# Choosing an integration sphere and a state sum for 2p spin-orbit coupling

**Need.** A radial code must reproduce the 2p–3p spin-orbit integral $w=\int V(\nabla a\times\nabla b)_z\,d^3r$ within 5%, using the smallest sphere whose result ignores a constant added to $V$. The same 5% applies to $E_4^{SO}$, the second-order spin-orbit energy coefficient at $c^{-4}$. The test system is a model: a filled 2p shell of independent electrons around a bare $Z=1$ nucleus.

**Direction (a).** Near the centre, solid and dashed contours cross at right angles, so the gradients make a full cross product. Follow the $y$ axis upward: beyond the summit of $b$, inside the smallest dashed loop, $\nabla b$ reverses while $\nabla a$ does not.

**Sign (b).** That summit is where the solid grey line cuts the $y$ axis. Across the rest of the map the product is weak and negative, but it fills a large volume. Farther out, positive values return and make the green curve in (c) fall beyond 8 bohr.

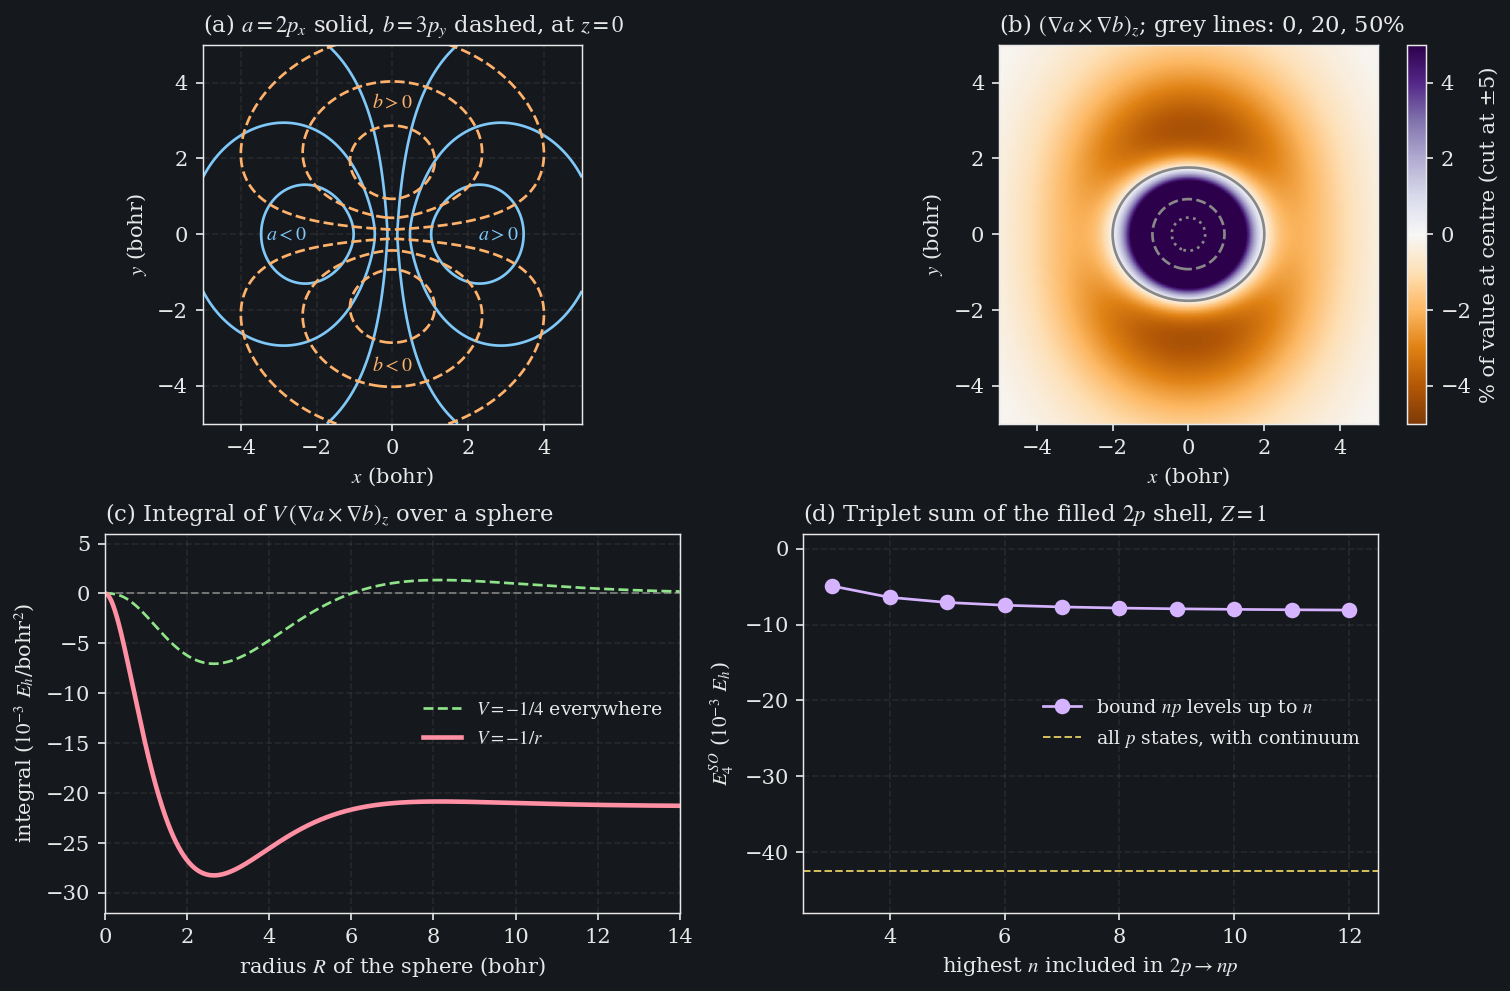

**Radius (c).** Over all space the two signs cancel for constant $V$; only the variation of $V$ leaves a coupling. In a finite sphere, the integral for constant $V$ reduces to a surface term proportional to $b$, which vanishes at the radial node of 3p. The green curve marks that node at $R=6$ bohr.

The pink curve first reaches its final level much further in. Read green at that radius: lowering $V$ by a quarter hartree would change $w$ by nearly a fifth. At 6 bohr the change is zero, and pink stands at about $-21.7$ against a final $-21.3$, an error of 2%.

**States (d).** The first point, 3p alone, gives about an eighth of the full sum. Adding bound levels up to $n=12$ brings it only to about a fifth, and the curve has nearly flattened. The missing strength lies in the continuum.

**Choice.** Take $R=6$ bohr for the 2p–3p test, with 3 percentage points to spare. For the energy, solve the first-order response equation over all space: it includes every p state, and the 6-bohr node belongs to 3p alone.